Logarithmic bound on random clock skew

Result

A clock source drives N ≥ 2 leaves. The delay Tᵢ from the source to leaf i is the sum of m independent stage delays, each of standard deviation s, and every Tᵢ is Gaussian with the same mean t₀. The skew S is the largest difference between two arrival times:

S = max Tᵢ − min Tᵢ,   (1)

with the maximum and the minimum taken over all leaves. Its expectation obeys

E[S] ≤ B = 2s √(2m ln N),   (2)

whichever stages the paths to different leaves have in common. Here E is the expectation over an ensemble of copies of the network, P denotes a probability in that ensemble, and ln is the natural logarithm.

Problem

A model clock tree for a low supply voltage has m = 6 stages between the source and each of its N = 256 leaves. A stage is one buffer together with the wire that it drives. At the operating voltage the delay of each stage is Gaussian with a common mean τ and a standard deviation s = 10 ps, and the delays of distinct stages are independent. A stage that lies on several paths contributes the same delay to each of them.

The stages are arranged in levels k = 1, …, m. The source feeds b₁ stages of level 1, each stage of level k − 1 feeds bₖ stages of level k, and each stage of level m ends in one leaf, so that N = b₁b₂⋯bₘ. The fan-outs b₁ to b₆ are 2, 2, 2, 2, 4, 4. The skew budget is x₀ = 200 ps, and it may be exceeded with a probability of at most p = 0.001.

(a) Derive the bound (2) and evaluate it.

(b) Without using the fan-outs, bound the probability that S exceeds a given value. Decide whether the budget is met, and find the largest s for which this bound guarantees it.

(c) Sharpen the probability bound by using the fan-outs of the tree.

(d) Find E[S] for two other networks with the same N, m and s: a star, in which no two paths share a stage, and a trunk network, in which all paths share the first m − 1 stages and each leaf has a last stage of its own.

(e) Find a lower bound on E[S] for the tree.

(f) Find how the expected skew grows with N in trees of uniform fan-out at fixed s, and show that the leading factor 2 in (2) cannot be replaced by a smaller constant valid for all N.

Answers

(a) E[S] ≤ 163 ps for any sharing of stages.

(b) P(S > x₀) ≤ 2.53 × 10⁻⁴, so the budget is met. The same bound guarantees it for s up to 10.4 ps.

(c) For the given tree, P(S > x₀) ≤ 1.29 × 10⁻⁴.

(d) E[S] = 138 ps for the star and 56.5 ps for the trunk network.

(e) For the given tree, E[S] ≥ 86.3 ps.

(f) At uniform fan-out, E[S] lies between two constant multiples of ln N. For the star, E[S]/B tends to 1 as N → ∞.

Solution

(a) The bound on the expected skew

The variances of the independent stage delays along one path add. Each leaf delay therefore has the standard deviation

σ = s √m = 10 ps × √6 = 24.5 ps.   (3)

Let Xᵢ = Tᵢ − t₀ be the deviation of leaf i from the common mean, which in the problem is t₀ = mτ. Each Xᵢ is Gaussian with mean zero and variance σ². The mean cancels in (1), so the value of τ is not needed. Since min Xᵢ = −max(−Xᵢ),

S = M + M′, with M = max Xᵢ and M′ = max(−Xᵢ).   (4)

Both M and M′ have finite expectations, because neither exceeds the sum of the |Xᵢ| in magnitude.

Take a parameter λ > 0 with the dimension of inverse time. The expectation of exp(λXᵢ) is the integral over x of exp[λx − x²/(2σ²)]/(σ√(2π)). Completing the square gives

λx − x²/(2σ²) = λ²σ²/2 − (x − λσ²)²/(2σ²).

The second term on the right produces a shifted Gaussian density, whose integral is 1. Hence

E[exp(λXᵢ)] = exp(λ²σ²/2).   (5)

In every copy of the network, exp(λM) is one of the N positive numbers exp(λXᵢ), so it does not exceed their sum. Jensen's inequality for the convex exponential function gives exp(λE[M]) ≤ E[exp(λM)]. Together with (5), these two facts yield

exp(λE[M]) ≤ E[exp(λM)] ≤ Σᵢ E[exp(λXᵢ)] = N exp(λ²σ²/2).   (6)

The expectation of a sum equals the sum of the expectations whether or not the terms are independent. The correlations that shared stages create between leaves therefore do not enter (6).

Taking the logarithm and dividing by λ gives

E[M] ≤ (ln N)/λ + λσ²/2.   (7)

Both terms on the right are times, and the inequality holds for every λ > 0. Its right side can be written as

(ln N)/λ + λσ²/2 = σ √(2 ln N) + [σλ − √(2 ln N)]²/(2λ).

The last term is non-negative and vanishes at λ* = √(2 ln N)/σ. This choice gives the lowest bound of the family (7):

E[M] ≤ σ √(2 ln N).   (8)

The variables −Xᵢ are also Gaussian with mean zero and variance σ², so (8) holds for M′ as well. Adding the two bounds according to (4) and inserting (3) gives

E[S] ≤ 2σ √(2 ln N) = 2s √(2m ln N),

which is (2). The premises used are that each leaf delay is Gaussian, that the means are equal and that each variance is ms². No premise about the joint distribution of the leaves was needed.

For the data of the problem, ln N = 5.545 and √(2 ln N) = 3.330, so λ* = 0.136 ps⁻¹. At this λ each of the two terms in (7) equals 40.8 ps. On average the latest leaf thus lags the mean arrival time by at most 81.6 ps, and the earliest leaf leads it by at most the same amount. The bound on the expected skew is

B = 2 × 24.49 ps × 3.330 = 163 ps.

(b) The probability of exceeding the budget

This part uses the further premise of the problem that all distinct stages have independent Gaussian delays. Consider two leaves i and j whose paths share m − d stages, so that each path has d stages that the other lacks. The shared delays cancel in the difference Tᵢ − Tⱼ. What remains is a sum of d stage delays minus a sum of d others, which is Gaussian with mean zero and variance 2ds². For x > 0 and d ≥ 1 it follows that

P(Tᵢ − Tⱼ > x) = ½ erfc(x/(2s√d)),   (9)

where erfc(u) = (2/√π) ∫ exp(−v²) dv, integrated from u to ∞, is the complementary error function. For d = 0 the difference is zero and the probability vanishes. The right side of (9) increases with d, and d ≤ m, so no pair has a probability above ½ erfc(x/(2σ)).

The skew exceeds x if and only if Tᵢ − Tⱼ > x for at least one ordered pair of different leaves. There are N(N − 1) such pairs. The probability of a union of events is at most the sum of their probabilities (the union bound), and therefore

P(S > x) ≤ U(x) = ½ N(N − 1) erfc(x/(2σ)).   (10)

A weaker bound that can be inverted in closed form follows from (10). Substitute v = u + w in the integral for erfc(u). For u ≥ 0 and w ≥ 0 one has (u + w)² ≥ u² + w², which gives erfc(u) ≤ exp(−u²). Moreover N(N − 1) < N², and N² = exp(B²/(4σ²)) by (2) and (3). Thus

P(S > x) ≤ V(x) = ½ exp[−(x² − B²)/(4σ²)].   (11)

At x = B this gives P(S > B) ≤ ½, so the skew stays within B in at least half of the ensemble.

Call the value of x at which a probability bound equals p the allowance from that bound. The skew exceeds an allowance with a probability of at most p. For p < ½, solving V(x) = p gives the allowance

x = √[B² + 4σ² ln(1/(2p))].   (12)

With ln(1/(2p)) = 6.215, its value is

x = √[(163.1 ps)² + 4 × (24.49 ps)² × 6.215] = 204 ps.

This lies above the budget of 200 ps, so (11) does not settle the question. In the sharper bound (10), the argument of the error function at the budget is x₀/(2σ) = 4.082, and

U(x₀) = ½ × 65280 × 7.76 × 10⁻⁹ = 2.53 × 10⁻⁴.

This is below p = 0.001. The budget is therefore met by the tree and by every other network with the same N, m and s whose distinct stages are independent and Gaussian with a common mean.

Solving U(x) = p numerically gives the allowance 192 ps. The function U depends on x and s through the ratio x/s, so at fixed N, m and p its allowance is proportional to s. The allowance reaches the budget at

s = 10 ps × (200 ps)/(191.8 ps) = 10.4 ps.

This is the largest stage deviation for which (10) guarantees the budget.

(c) The probability bound for the given tree

In (10) every pair was counted as if it shared no stage. In the tree the pairs can be sorted by the level at which their paths part. Let Lₖ be the number of leaves fed by one stage of level k. Then Lₘ = 1 and Lₖ₋₁ = bₖLₖ, with L₀ = N for the source.

Fix a leaf i. Another path parts from its path at level k if it uses the same stages at levels 1 to k − 1 and a different stage at level k. There are bₖ − 1 such stages, each feeding Lₖ leaves. The number nₖ of ordered pairs that part at level k, and the number dₖ of unshared stages on each path of such a pair, are therefore

nₖ = N(bₖ − 1)Lₖ,   dₖ = m − k + 1.   (13)

Since (bₖ − 1)Lₖ = Lₖ₋₁ − Lₖ, the sum of the nₖ telescopes to N(L₀ − Lₘ) = N(N − 1), which accounts for every ordered pair. Applying the union bound with the probability (9) of each pair gives

P(S > x) ≤ W(x) = ½ Σₖ nₖ erfc(x/(2s√dₖ)).   (14)

For each level, the table lists the standard deviation s√(2dₖ) of the delay difference of a pair and the term that the level contributes to W(x₀).

k | bₖ | Lₖ | nₖ | dₖ | s√(2dₖ) in ps | term of W(x₀)
1 | 2 | 128 | 32768 | 6 | 34.6 | 1.27 × 10⁻⁴
2 | 2 | 64 | 16384 | 5 | 31.6 | 2.08 × 10⁻⁶
3 | 2 | 32 | 8192 | 4 | 28.3 | 6.30 × 10⁻⁹
4 | 2 | 16 | 4096 | 3 | 24.5 | 6.58 × 10⁻¹³
5 | 4 | 4 | 3072 | 2 | 20 | 2.34 × 10⁻²⁰
6 | 4 | 1 | 768 | 1 | 14.1 | 8.02 × 10⁻⁴³

The terms add up to W(x₀) = 1.29 × 10⁻⁴. The pairs that part at the source, in the row k = 1, supply 98.4% of this sum. Solving W(x) = p numerically gives the allowance 188 ps, which is 4.1 ps less than the allowance obtained without the fan-outs.

How large must the skew budget be for each of the three bounds to guarantee it? The plot shows V(x), U(x) and W(x) against x for N = 256, m = 6 and s = 10 ps, with the fan-outs of the given tree used in W. The curves fall to p = 0.001 at the allowances 204 ps, 192 ps and 188 ps, respectively, so U and W guarantee the budget of 200 ps while V does not.

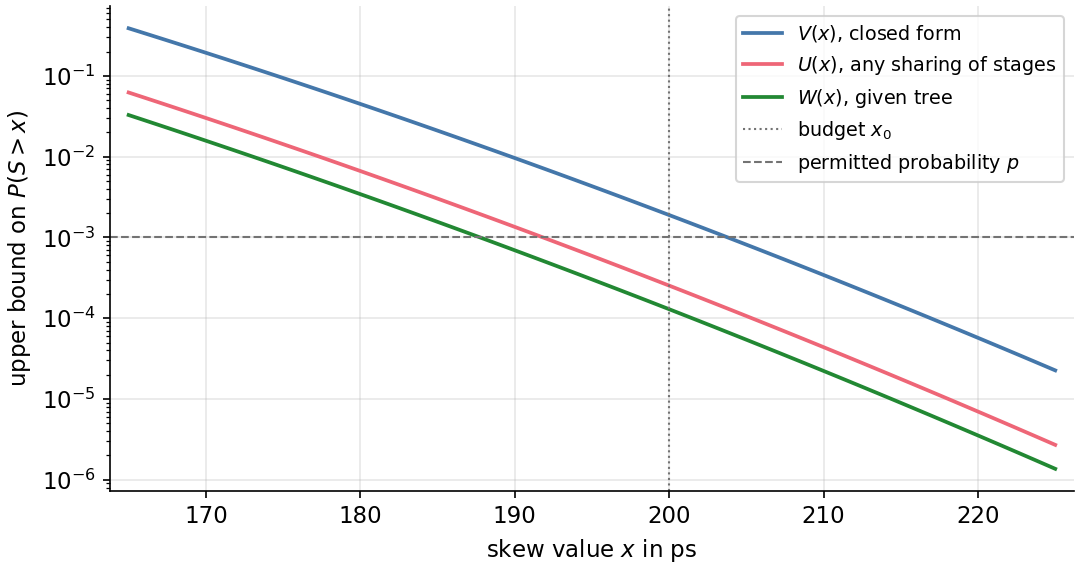

(d) The star and the trunk network

Let φ(z) = exp(−z²/2)/√(2π) be the standard Gaussian density and Φ(z) its distribution function. The largest of n independent standard Gaussian variables is at most z when all n of them are, which has the probability Φ(z)ⁿ. Differentiation gives the density of the largest value, and its mean is

μ(n) = ∫ z n φ(z) Φ(z)ⁿ⁻¹ dz,   (15)

integrated over the real line. By the symmetry of φ, the mean of the smallest value is −μ(n). The expected difference between the largest and the smallest of n independent Gaussian variables with a common mean and a common deviation is therefore 2μ(n) times that deviation. Numerical integration of (15) gives μ(256) = 2.827.

In the star the N leaf delays are independent and have the deviation σ. Hence

E[S] = 2σ μ(N) = 2 × 24.49 ps × 2.827 = 138 ps.   (16)

In the trunk network the first m − 1 stages add the same delay to every leaf, and this delay cancels in (1). The skew is that of the N independent last stages, each of deviation s:

E[S] = 2s μ(N) = 2 × 10 ps × 2.827 = 56.5 ps.   (17)

The two results are 84.9% and 34.7% of B. They differ by the factor √m = 2.45, although a single leaf has the same delay distribution in both networks. The values of N, m and s thus do not determine the expected skew.

Any bound that holds for all ways of sharing stages must hold for the star, and so cannot lie below (16). For the data of the problem, B therefore exceeds the lowest possible such bound by at most 17.8%.

(e) A lower bound for the tree

Select one path in each copy of the tree by the following rule. Among the b₁ stages fed by the source, take the slowest. Among the b₂ stages fed by that stage, take the slowest again, and continue in this way to a leaf.

The choices made before level k depend on the delays at levels 1 to k − 1, and the delays at level k are independent of these. The bₖ candidates at level k are therefore independent Gaussian variables of mean τ and deviation s, and the chosen one has the expected delay τ + sμ(bₖ). Summing over the levels, the selected leaf has the expected delay mτ + s Σₖ μ(bₖ).

The latest leaf of the tree is at least as late as the selected leaf, so E[M] ≥ s Σₖ μ(bₖ). Taking the fastest stage at every level gives the same lower bound on E[M′]. By (4),

E[S] ≥ 2s Σₖ μ(bₖ).   (18)

The trunk network has the fan-outs 1, …, 1, N. Since μ(1) = 0, the right side of (18) then equals the value (17), so that network attains the lower bound.

The given tree requires μ(2) and μ(4). For two independent standard Gaussian variables,

max(Z₁, Z₂) = ½(Z₁ + Z₂) + ½|Z₁ − Z₂|.

The first term has mean zero. The mean magnitude of a Gaussian variable of mean zero is √(2/π) times its standard deviation, and Z₁ − Z₂ has the standard deviation √2. Hence μ(2) = 1/√π = 0.5642. Numerical integration of (15) gives μ(4) = 1.029. With four levels of fan-out 2 and two levels of fan-out 4, (18) becomes

E[S] ≥ 2 × 10 ps × (4 × 0.5642 + 2 × 1.029) = 86.3 ps.

Together with part (a), this encloses the expected skew of the tree between limits that differ by less than a factor of 2:

86.3 ps ≤ E[S] ≤ 163 ps.

A single pair of leaves with no shared stage has the mean absolute delay difference 2σ/√π = 27.6 ps, and a pair with shared stages has less. The expected skew of the whole tree is thus more than three times the mean absolute difference of any one pair.

(f) Growth with the number of leaves

At fixed m and s, the bound B grows as √(ln N). With 1024 leaves in place of 256, and still 6 stages, it rises from 163 ps to 182 ps, an increase of 11.8%.

In a tree with the same fan-out b ≥ 2 at every level, the number of stages grows with the number of leaves: N = bᵐ, so m = (ln N)/(ln b). The upper bound (2) becomes 2sm √(2 ln b), and the lower bound (18) becomes 2sm μ(b). In terms of N,

2s [μ(b)/ln b] ln N ≤ E[S] ≤ 2s √(2/ln b) ln N.   (19)

At fixed b and s both sides are constant multiples of ln N, so the expected skew of such a tree is of the order of ln N. For b = 2 each doubling of N adds 2s/√π = 11.3 ps to the lower bound and 2s √(2 ln 2) = 23.5 ps to the upper bound. With s = 10 ps in both cases, 256 leaves can be reached by 8 levels of fan-out 2 or by 4 levels of fan-out 4, and (19) gives

b = 2:   90.3 ps ≤ E[S] ≤ 188 ps,

b = 4:   82.4 ps ≤ E[S] ≤ 133 ps.

It remains to show that the leading factor in (2) cannot be lowered. For the star, (16) gives E[S]/B = μ(N)/√(2 ln N), and by (2) this ratio is at most 1. To bound it from below, fix a number κ with 0 < κ < 1 and put a = κ √(2 ln N). The density φ decreases for z ≥ 0, so its integral from a to a + 1 is at least φ(a + 1). Therefore

N[1 − Φ(a)] ≥ N φ(a + 1) = exp[(1 − κ²) ln N − a − ½]/√(2π).   (20)

The right side tends to infinity with N, because (1 − κ²) ln N grows faster than a, which is proportional to √(ln N). The inequality 1 − q ≤ exp(−q), applied with q = 1 − Φ(a), then gives

Φ(a)ᴺ ≤ exp(−N[1 − Φ(a)]) → 0.

Let Z be the largest of the independent standard Gaussian variables Z₁, Z₂, … of the N leaves, where Zᵢ = Xᵢ/σ. With the probability 1 − Φ(a)ᴺ it exceeds a, and then Z ≥ a + min(Z₁, 0). In the remaining cases Z ≥ Z₁ ≥ min(Z₁, 0). The mean of min(Z₁, 0) is −1/√(2π), so taking the expectation gives

μ(N) ≥ a[1 − Φ(a)ᴺ] − 1/√(2π).   (21)

Divided by √(2 ln N), the right side of (21) tends to κ as N → ∞. Since κ may be taken arbitrarily close to 1, the ratio μ(N)/√(2 ln N) tends to 1. For the star, E[S]/B therefore tends to 1, and the bound (2) with any constant smaller than 2 as its leading factor is violated by a star with sufficiently many leaves.